Free-particle Foldy–Wouthuysen transformation in closed form

1. Premises and conventions

I take one free particle of spin 1/2 and mass m > 0, described by the Dirac Hamiltonian

H = c α·p + βmc².   (1)

Here c is the speed of light, p is the momentum, and the rest energy is part of H. I want a unitary operator U₀, in closed form, such that U₀HU₀† does not couple the upper two components of the wave function to the lower two. The order of the factors is part of my convention: a state ψ goes into U₀ψ and an operator M into U₀MU₀†, where † is the Hermitian adjoint.

I work in the momentum representation. A state is a square-integrable function ψ(p) with four components, and the Cartesian components of p are real numbers that commute with every matrix. For each momentum, H is then a Hermitian 4×4 matrix. In a dot product and in the argument of a function, p means the vector; elsewhere it means the length of that vector unless I say otherwise. A scalar added to a matrix stands for that scalar times the unit matrix.

I write matrices row by row and use the standard representation, in 2×2 blocks,

αⱼ = [[0, σⱼ], [σⱼ, 0]],   β = [[1, 0], [0, −1]],   (2)

where j = x, y, z. The Pauli matrices σⱼ are Hermitian and obey σⱼσₖ + σₖσⱼ = 2δⱼₖ, and I choose σz diagonal with entries 1 and −1. The matrices (2) are therefore Hermitian, and block multiplication gives

αⱼαₖ + αₖαⱼ = 2δⱼₖ,   αⱼβ + βαⱼ = 0,   β² = 1.   (3)

I call a matrix even if it commutes with β and odd if it anticommutes with β. The map M → βMβ keeps the diagonal blocks of M and reverses the sign of the off-diagonal blocks. An even matrix is thus block diagonal, and an odd matrix has vanishing diagonal blocks. In (1) the term βmc² is even and the term c α·p is odd, so my task is to remove the odd term.

2. The square of the Hamiltonian

The product pⱼpₖ is symmetric in j and k, so in the square of α·p I can replace αⱼαₖ by its symmetric part, which is δⱼₖ by (3). The same argument applies to the Pauli matrices:

(α·p)² = p²,   (σ·p)² = p².   (4)

In the square of H the cross terms cancel, because α·p anticommutes with β:

H² = c²(α·p)² + mc³[(α·p)β + β(α·p)] + m²c⁴ = Eₚ²,   (5)

where I define the positive number

Eₚ = √(m²c⁴ + c²p²).   (6)

Each eigenvalue of H is therefore +Eₚ or −Eₚ. The matrices (2) are traceless, so H is traceless and each sign occurs twice. The Hermitian matrix βEₚ has the same eigenvalues with the same multiplicities. By the spectral theorem, a unitary matrix that takes H into βEₚ exists for every momentum, and it remains to construct it.

3. A one-parameter family of unitary matrices

For now I assume p > 0; the point p = 0 follows in section 5. I introduce the component of α along the momentum,

a = α·p/p.

By (3) and (4), a is Hermitian, a² = 1 and aβ = −βa. The Hamiltonian becomes

H = cp a + mc² β,   (7)

a real combination of two anticommuting matrices whose squares are 1. From their product I form

K = βa.

Its adjoint and its square are

K† = aβ = −K,   K² = βaβa = −β²a² = −1.   (8)

Its products with the two matrices in (7) are

Ka = β,   aK = −β,   Kβ = −a,   βK = a.   (9)

For example, Kβ = βaβ = −aβ² = −a, and aK = aβa = −βa² = −β. By (9), K anticommutes with both a and β, and hence with their combination H:

KH = −HK.   (10)

For a real angle θ I define U(θ) = exp(θK). This definition, with no factor 1/2 in the exponent, fixes what I mean by the rotation angle. The exponential series of a matrix converges absolutely, so I can sum its even and odd powers separately. By (8), K²ⁿ = (−1)ⁿ and K²ⁿ⁺¹ = (−1)ⁿK, and the two partial series are those of the cosine and the sine:

U(θ) = cos θ + K sin θ.   (11)

Since K† = −K, the adjoint is U(θ)† = cos θ − K sin θ = U(−θ). Then

U(θ)U(θ)† = cos²θ − K² sin²θ = 1,

so U(θ) is unitary for every real θ.

4. The angle that removes the odd term

By (10), moving H to the right through U(θ)† reverses the sign of K:

H U(θ)† = H(cos θ − K sin θ) = (cos θ + K sin θ)H = U(θ)H.

The two factors of the transformation therefore combine into one with twice the angle:

U(θ)HU(θ)† = U(θ)²H = (cos 2θ + K sin 2θ)(cp a + mc² β).

I multiply out and use Ka = β and Kβ = −a from (9):

U(θ)HU(θ)† = (cp cos 2θ − mc² sin 2θ) a + (mc² cos 2θ + cp sin 2θ) β.   (12)

The pair of coefficients (cp, mc²) in (7) has been rotated through the angle 2θ, and its length Eₚ is unchanged. The first term of (12) is odd and the second is even. Decoupling is thus equivalent to

cp cos 2θ = mc² sin 2θ.   (13)

If cos 2θ were zero, the left side would vanish while the right side would be ±mc². I can therefore divide by cos 2θ, and I obtain

tan 2θ = p/(mc).   (14)

Together with cos²2θ + sin²2θ = 1, this leaves two possibilities:

cos 2θ = ±mc²/Eₚ,   sin 2θ = ±cp/Eₚ,   (15)

with the same sign in both. The coefficient of β in (12) is then ±(m²c⁴ + c²p²)/Eₚ = ±Eₚ. I choose the upper sign, which puts the positive energy in the upper two components. This fixes θ up to a multiple of π, and by (11) adding π to θ changes the overall sign of U(θ). I take the value that tends to zero with p:

θ = (1/2) arctan[p/(mc)],   0 < θ < π/4.   (16)

This angle increases strictly with p and approaches π/4 as p → ∞. With it, (12) reads

U(θ)HU(θ)† = βEₚ.   (17)

Differentiating (6) gives the group velocity v = dEₚ/dp = c²p/Eₚ of the positive-energy branch. Comparison with (15) shows that sin 2θ = v/c.

5. The closed form

To eliminate the angle I use the half-angle identities together with (15):

cos²θ = (1 + cos 2θ)/2 = (Eₚ + mc²)/(2Eₚ),

sin²θ = (1 − cos 2θ)/2 = (Eₚ − mc²)/(2Eₚ).   (18)

In the interval (16) the cosine is positive, so it is the positive root, which I call Aₚ:

Aₚ = cos θ = √[(Eₚ + mc²)/(2Eₚ)].   (19)

The tangent follows without a root:

tan θ = sin 2θ/(1 + cos 2θ) = cp/(Eₚ + mc²).   (20)

I now write (11) as cos θ (1 + K tan θ) and insert K = β α·p/p. The factor p in (20) cancels the p in the denominator of K. The matrix U(θ) at the angle (16), which I call U₀, is

U₀ = Aₚ [1 + βc α·p/(Eₚ + mc²)],   U₀HU₀† = βEₚ.   (21)

The direction of the momentum, which is undefined at p = 0, has dropped out. At p = 0 the formula gives Aₚ = 1 and U₀ = 1, and there H = βmc² already equals βEₚ. Hence (21) holds at that point too, with θ = 0. Since Eₚ ≥ mc² > 0, no denominator and no argument of a square root in (6), (19) or (21) vanishes, so U₀ is a smooth function of the momentum vector everywhere.

For an electron in Hartree atomic units, where ħ, the electron mass, the elementary charge and 4πε₀ all equal 1, the result reads

U₀ = Aₚ [1 + βc α·p/(Eₚ + c²)],

Eₚ = √(c⁴ + c²p²),   Aₚ = √[(Eₚ + c²)/(2Eₚ)],

U₀(c α·p + βc²)U₀† = βEₚ,   tan 2θ = p/c.   (22)

In the rest of the derivation I keep m explicit.

6. A direct proof from the closed form

I can verify (21) for all momenta at once, without the angle. From (1), βH = mc² + βc α·p, so

Eₚ + βH = (Eₚ + mc²) + βc α·p.

I set D = √[2Eₚ(Eₚ + mc²)]. By (19), Aₚ/(Eₚ + mc²) = 1/D, and the closed form becomes

U₀ = (Eₚ + βH)/D,   U₀† = (Eₚ + Hβ)/D.   (23)

For unitarity I need two relations. The first is βH + Hβ = 2mc², in which the odd terms cancel by (3). The second is βH²β = Eₚ², which follows from (5). Then

D² U₀U₀† = Eₚ² + Eₚ(βH + Hβ) + βH²β = 2Eₚ² + 2Eₚmc² = D².

Thus U₀U₀† = 1, and for a square matrix this implies U₀†U₀ = 1. For the action on H, I use (5) and β² = 1:

D U₀H = EₚH + βEₚ² = βEₚ(βH + Eₚ) = D βEₚU₀.

So U₀H = βEₚU₀, and multiplication by U₀† from the right gives the second equation of (21).

These matrix statements carry over to operators on wave functions. At each momentum U₀ preserves the length |ψ(p)| of the four-component vector, so it preserves the integral of |ψ(p)|² over momentum space, and U₀† is its inverse. The domain of H consists of the states for which Hψ is square integrable. By (5), |Hψ(p)| = Eₚ|ψ(p)|, so this condition depends on the length of ψ(p) and not on its direction. Hence U₀ maps the domain onto itself, and (21) is an identity between self-adjoint operators.

7. Block form and eigenstates

From (2), β α·p = [[0, σ·p], [−σ·p, 0]]. I define the Hermitian 2×2 matrix

X = c σ·p/(Eₚ + mc²),   X² = tan²θ,   (24)

where the second equation follows from (4) and (20). In blocks,

U₀ = Aₚ [[1, X], [−X, 1]],   U₀† = Aₚ [[1, −X], [X, 1]].   (25)

Let χ be any two-component spinor of unit length, and let (χ, 0) denote the column with upper half χ and lower half zero. The columns (χ, 0) and (0, χ) are eigenvectors of βEₚ with eigenvalues +Eₚ and −Eₚ. Since HU₀† = U₀†βEₚ, applying U₀† to them gives normalised eigenvectors of H:

u₊ = Aₚ (χ, Xχ),   Hu₊ = +Eₚu₊,

u₋ = Aₚ (−Xχ, χ),   Hu₋ = −Eₚu₋.   (26)

Thus X maps the upper half of a positive-energy state onto its lower half, and Aₚ is the normalisation factor, since Aₚ²(1 + tan²θ) = 1. The weight of the lower half of u₊ is

w = Aₚ² χ†X²χ = sin²θ = (Eₚ − mc²)/(2Eₚ).   (27)

It does not depend on χ, it is less than 1/2, and it tends to 1/2 as p → ∞. The transformation moves this weight into the upper half, since U₀u₊ = (χ, 0).

The projectors on the two signs of the energy are the back-transformed projectors on the upper and lower halves. By (21), U₀†βU₀ = H/Eₚ, so they are

U₀† [(1 ± β)/2] U₀ = (1 ± H/Eₚ)/2.   (28)

U₀ does not depend on time, so the Dirac equation iħ ∂ψ/∂t = Hψ splits into two independent equations for the halves φ₊ and φ₋ of U₀ψ:

iħ ∂φ±/∂t = ±Eₚφ±.

After I subtract the rest energy, the two-component Hamiltonian of the positive-energy states is the 2×2 unit matrix times the kinetic energy

T = Eₚ − mc² = c²p²/(Eₚ + mc²).   (29)

The second form follows from (Eₚ − mc²)(Eₚ + mc²) = c²p².

8. The remaining freedom

Suppose that Y is another unitary matrix with YHY† = βEₚ at the same momentum. I set W = YU₀†, which is unitary. Then

W(βEₚ)W† = YHY† = βEₚ.

Because Eₚ is a nonzero scalar, W commutes with β. It is therefore block diagonal, with two unitary 2×2 blocks W₊ and W₋. Conversely, any such W leaves βEₚ unchanged, so the matrices Y = WU₀ are the full set of solutions.

By (25), the diagonal blocks of Y are AₚW₊ and AₚW₋. If I require these blocks to be Hermitian and positive definite, then W₊ and W₋ have eigenvalues that are both positive and of modulus 1, so both are unit matrices. Hence U₀ is the unique unitary matrix that takes H into βEₚ and has Hermitian, positive-definite diagonal blocks.

9. Small momenta

I introduce the dimensionless momentum x = p/(mc), so that Eₚ = mc²√(1 + x²). The arctangent series applied to (16), and the binomial series applied to (27) and (29), give

θ = x/2 − x³/6 + …,

w = x²/4 − 3x⁴/16 + …,

T = mc²(x²/2 − x⁴/8 + x⁶/16 − …).   (30)

These series have radius of convergence 1 in x, whereas I derived (21) with no restriction on x.

The first term of T is the nonrelativistic kinetic energy T₀ = p²/(2m). Dividing (29) by T₀ gives T/T₀ = 2mc²/(Eₚ + mc²). By (18), tan²θ = (Eₚ − mc²)/(Eₚ + mc²), so this ratio equals 1 − tan²θ, and

T − T₀ = −T₀ tan²θ.   (31)

At a given nonzero momentum the relativistic kinetic energy is therefore lower than T₀, by the fraction tan²θ.

To bound the error of the first two terms of T, I apply Taylor's theorem with the Lagrange remainder to √(1 + y) at y = x². The third derivative is (3/8)(1 + y)^(−5/2), which lies between 0 and 3/8 for y > 0. After division by 3! the remainder lies between 0 and y³/16. For every p > 0, then,

T = p²/(2m) − p⁴/(8m³c²) + R,   0 < R < p⁶/(16m⁵c⁴).   (32)

The second term is the mass–velocity correction.

10. Range of validity

I have used m > 0, the algebra (3), and the fact that H at each momentum is the matrix (1). A constant potential energy V₀ commutes with U₀, so the result extends to

U₀(H + V₀)U₀† = βEₚ + V₀.   (33)

For a position-dependent potential energy V(r), taken to be integrable and proportional to the unit matrix, I can compute what the same U₀ leaves behind. In momentum space this potential is an integral operator with kernel Ṽ(p − p′), where

Ṽ(q) = (2πħ)⁻³ ∫ V(r) exp(−i q·r/ħ) d³r.

The transformation multiplies the kernel by U₀(p) on the left and by U₀(p′)† on the right. I write A′ and X′ for Aₚ and X at the momentum p′, and (25) gives the transformed kernel

AₚA′ Ṽ(p − p′) [[1 + XX′, X − X′], [X′ − X, 1 + XX′]].   (34)

By (20) and (24), X = tan θ σ·p/p. The Pauli matrices are linearly independent and tan θ increases strictly with p, so X determines both the direction and the length of the momentum. Thus X − X′ is nonzero for two different momentum vectors, and (34) has an odd part wherever the potential connects two such vectors. I therefore take a constant potential in the illustration, so that (33) applies.

11. Illustration: an electron at the Fermi momentum in a model of aluminium

I model the conduction electrons of aluminium as noninteracting electrons at zero temperature in a constant potential, which I set to zero; m is now the electron mass. To fix the density I assume a face-centred cubic cell, which contains four atoms, with an assumed round edge length of 0.4 nm and an assumed 3 conduction electrons per atom. All numbers below belong to this model. Its electron density is n = 1.875 × 10²³ cm⁻³.

The electrons occupy positive-energy states. Since Eₚ increases with p, the Pauli principle makes them fill a sphere in momentum space, of radius p_F = ħk_F. There are two states per momentum by (26), and a unit volume holds (2π)⁻³ wave vectors per unit volume of wave-vector space. Hence

n = 2 (4πk_F³/3)/(2π)³ = k_F³/(3π²),   k_F = (3π²n)^(1/3).

This gives k_F = 17.71 nm⁻¹. In atomic units p_F = 0.9370 and c = 137.036, and their ratio is the right side of (14). From (14), (16), (19), (20) and (27) I find

tan 2θ = x = 0.006838,

θ = 0.003419 rad = 0.196°,

Aₚ = 0.99999416,

cp_F/(Eₚ + mc²) = tan θ = 0.003419,

w = sin²θ = 1.17 × 10⁻⁵.

The group velocity is v = c sin 2θ = 2.05 × 10⁶ m/s.

To see the decoupling in numbers, I put the z axis along the momentum. Then σ·p = p_F σz, and components 1 and 3 of the wave function couple to each other but not to components 2 and 4. On this pair,

H = [[mc², cp_F], [cp_F, −mc²]],

with mc² = 510999 eV and cp_F = 3494.03 eV, and (25) becomes

U₀ = [[0.99999416, 0.00341877], [−0.00341877, 0.99999416]].

For components 2 and 4 the off-diagonal entries of both matrices change sign. By (12), the off-diagonal entry of U₀HU₀† on the first pair is the difference between cp_F cos 2θ = 3493.95 eV and mc² sin 2θ = 3493.95 eV, which is zero. The diagonal entries are ±(mc² + T), and (29) gives

T = 11.945364 eV,   compared with   T₀ = 11.945503 eV.

By (31), the relativistic shift is T − T₀ = −0.1396 meV. The mass–velocity term of (32) is −0.1396 meV, and the remainder R is positive and smaller than 3.3 × 10⁻⁹ eV to the figures shown.

At the Fermi momentum of this model, a rotation by θ = 0.00342 rad thus removes an off-diagonal coupling of 3490 eV and moves a weight of 1.17 × 10⁻⁵ from the lower to the upper components. It leaves a two-component electron whose kinetic energy lies 0.140 meV below the nonrelativistic value.

The plot below places this example on the full range of momenta: it shows Aₚ, v/c, tan θ and the weight w, which depend only on x = p/(mc), with the Fermi momentum marked at x = 0.00684. There U₀ is close to the unit matrix, and the mixing of the upper and lower components becomes substantial only around x = 1. For large x, v/c and tan θ approach 1, while Aₚ falls to 1/√2 and w rises to 1/2.

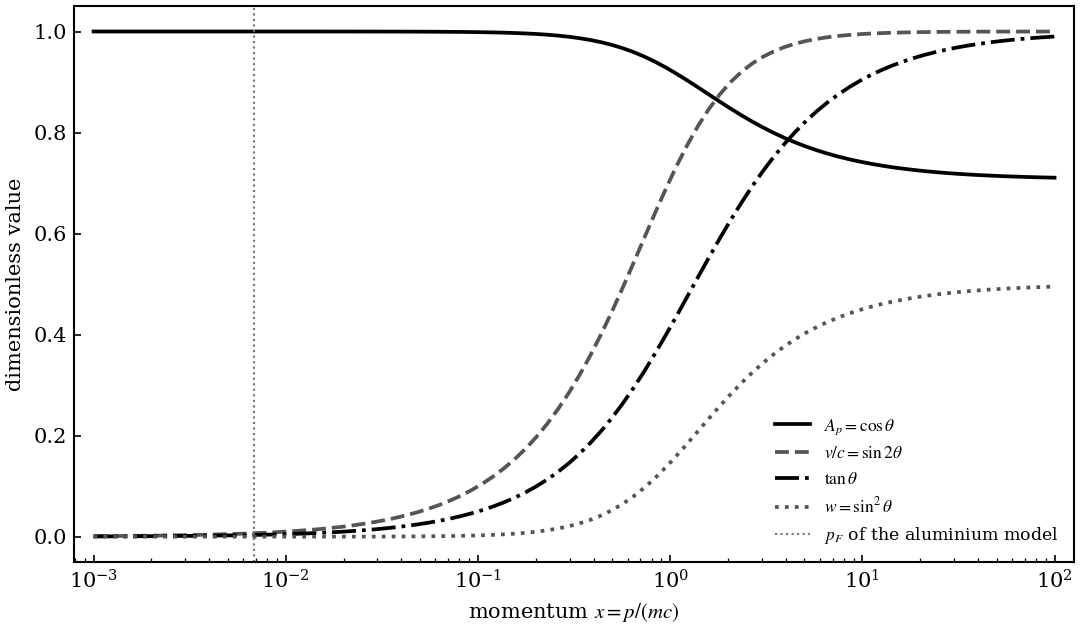

